An oversized solute atom in a metal and an oxygen molecule in a narrow doorway of silica pose the same elastic problem. In Friedel's misfit energy, a ball of bulk modulus $K_m$ and free radius $r$ sits in a hole of radius $r_d$ in a host of shear modulus $G$:

$$
E=\frac{8\pi G r_d\,(r-r_d)^2}{1+4Gr_d/(3K_m r)} .
$$

The figure draws this energy as areas for a spherical guest in a linear-elastic continuum with the shear modulus of silica. One grid cell, like the grey box, is worth $k_BT$ at 1273 K.

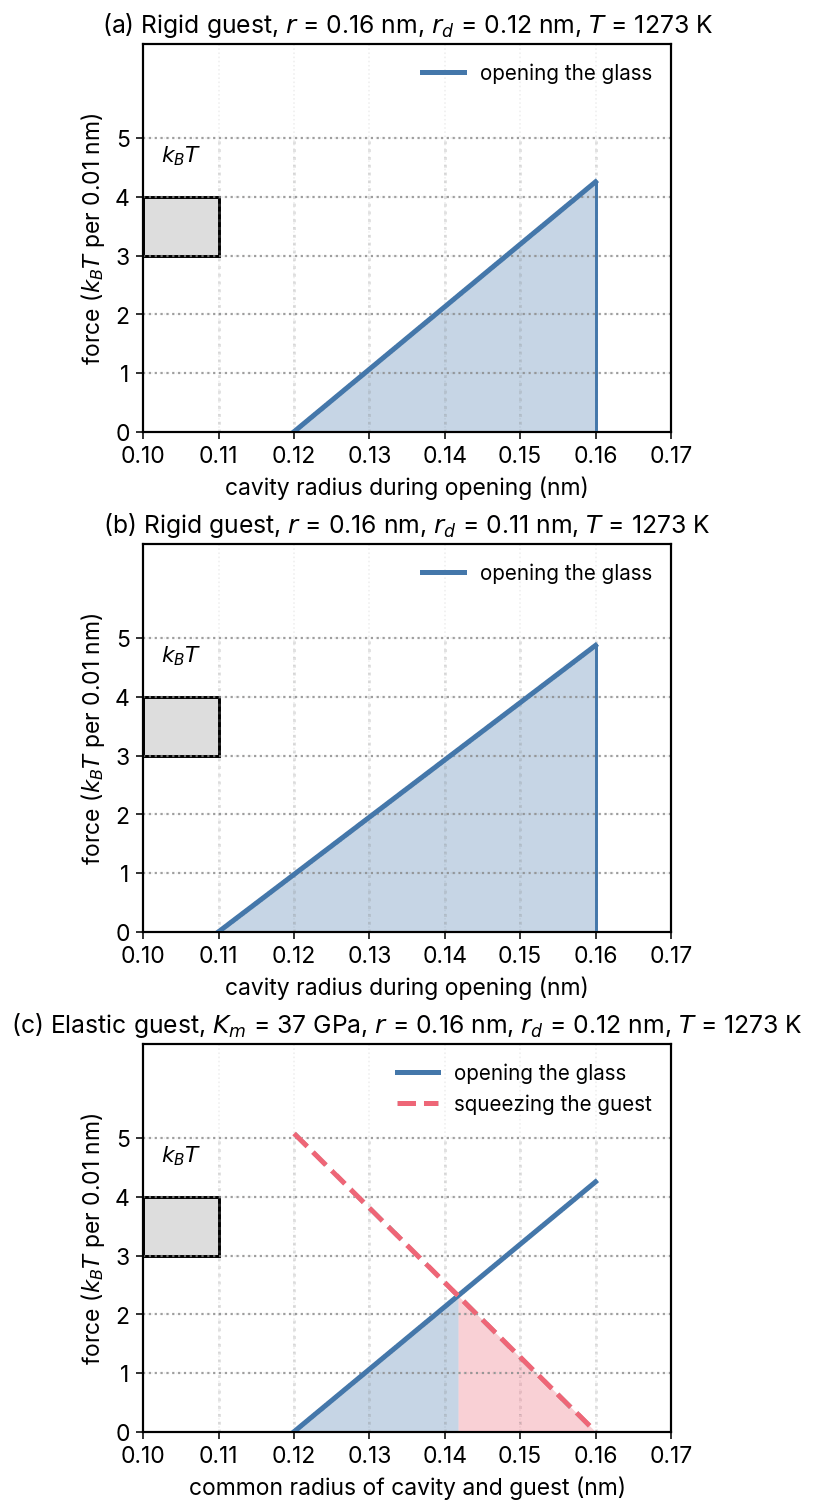

**What carries over.** Host and guest act as two springs in series. In (c) they settle where the lines cross, and the two shaded triangles share that height. If the crossing lies at height $h$, the total energy is $\tfrac12\cdot4\cdot h=2h$ in units of $k_BT$. The host's bulk modulus is absent, because an infinite host around a spherical hole is only sheared.

**What changes.** For a solute, $E$ belongs to a resting site and enters the solubility. Here it belongs to a place of passage, so $e^{-E/k_BT}$ enters a rate, and the spread of doorway radii in a glass becomes important. For a rigid guest, (a) and (b) give the cost of narrowing the doorway by 0.01 nm: the triangles hold about 8.5 and 12.2 cells, so the Boltzmann factor drops about fortyfold.

**How large is the drop for the elastic guest?** No panel shows this guest in the narrower doorway, but the lines needed are there. The dashed line depends only on the guest, so it can be carried unchanged from (c) into (b). There it meets the blue line just short of 0.14 nm, at a height near 2.8. The base is now five columns wide, and the energy is $\tfrac12\cdot5\cdot2.8=7.0\,k_BT$. Subtract $2h$, with $h$ read from (c), and exponentiate: the drop is only about tenfold.

Compliance therefore does more than lower the barrier. It brings both exponents down to a little over half their rigid values, which also narrows the gap between them. A soft guest discriminates less sharply between doorways than a hard one of the same size.

The value $K_m=37$ GPa is illustrative, chosen equal to the bulk modulus of the glass. The misfit is also far beyond the 15 % familiar from Hume-Rothery's rule: $(r-r_d)/r_d$ is 33 % in (a) and (c), and 45 % in (b). For the rigid guest, three finite-strain laws raise the factor of forty to between about 80 and 140, so the tenfold drop is a linear-elastic estimate, not a prediction for real silica.